# Which trap lets you use the full width?

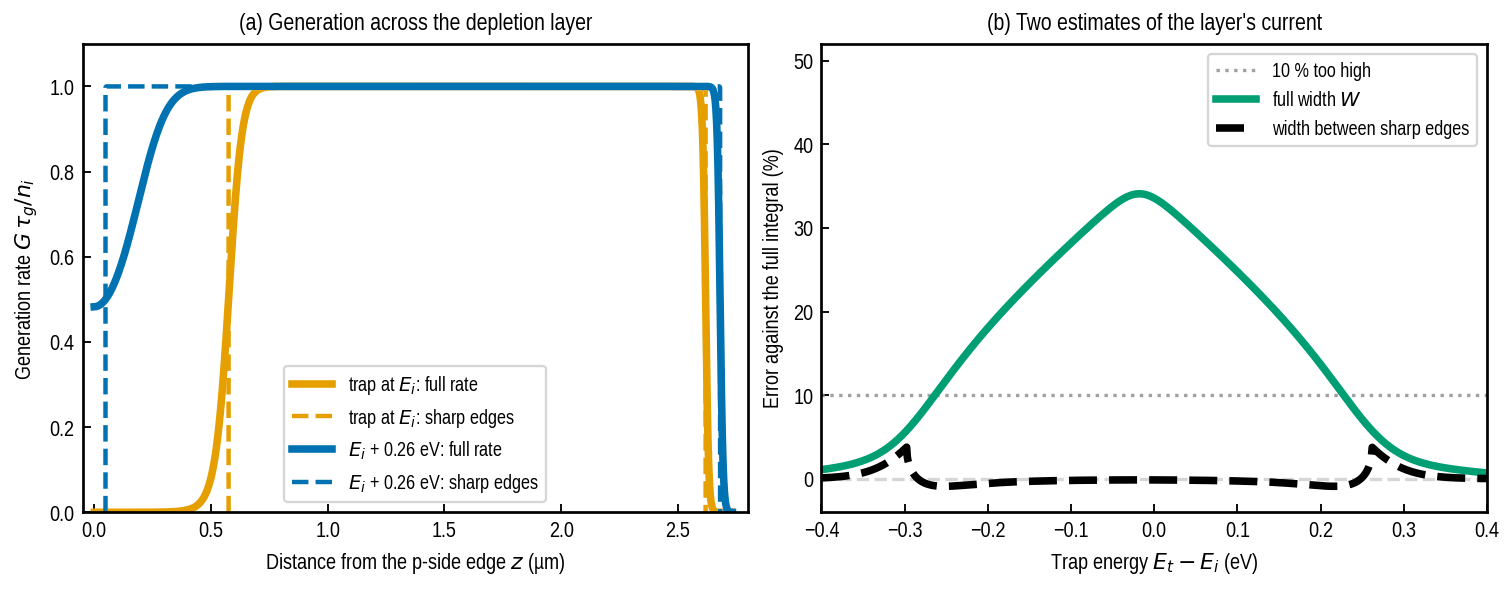

**Task.** Cover the legend in (a). The solid curves show calculated electron–hole generation in a model silicon diode at 300 K and 5 V reverse bias. One trap level lies at the intrinsic level $E_i$, the other 0.26 eV higher. Which colour is the higher trap? For which trap is $J=qn_iW/\tau_g$ good to 10 %? Here $q$ is the elementary charge, $n_i$ the intrinsic carrier density, $\tau_g$ the trap's generation lifetime and $W=2.73$ µm the full layer width.

**Reasoning.** Look at the left edge, where holes spill in. A trap holding an electron can release it, completing a pair, or capture a hole, undoing the first step. A higher level releases electrons faster, so it keeps generating closer to the edge. That identifies the colours.

Now measure the gap between the orange dashed verticals and divide $W$ by it. The excess over 1 is the formula's error; check it against the teal curve at zero in (b). The blue curve loses much less area.

**Range.** For this diode, the full width is good to 10 % for traps below about −0.26 eV or above about +0.23 eV, as far as drawn. Between them, use the width between sharp edges: the black curve stays within 4 % throughout.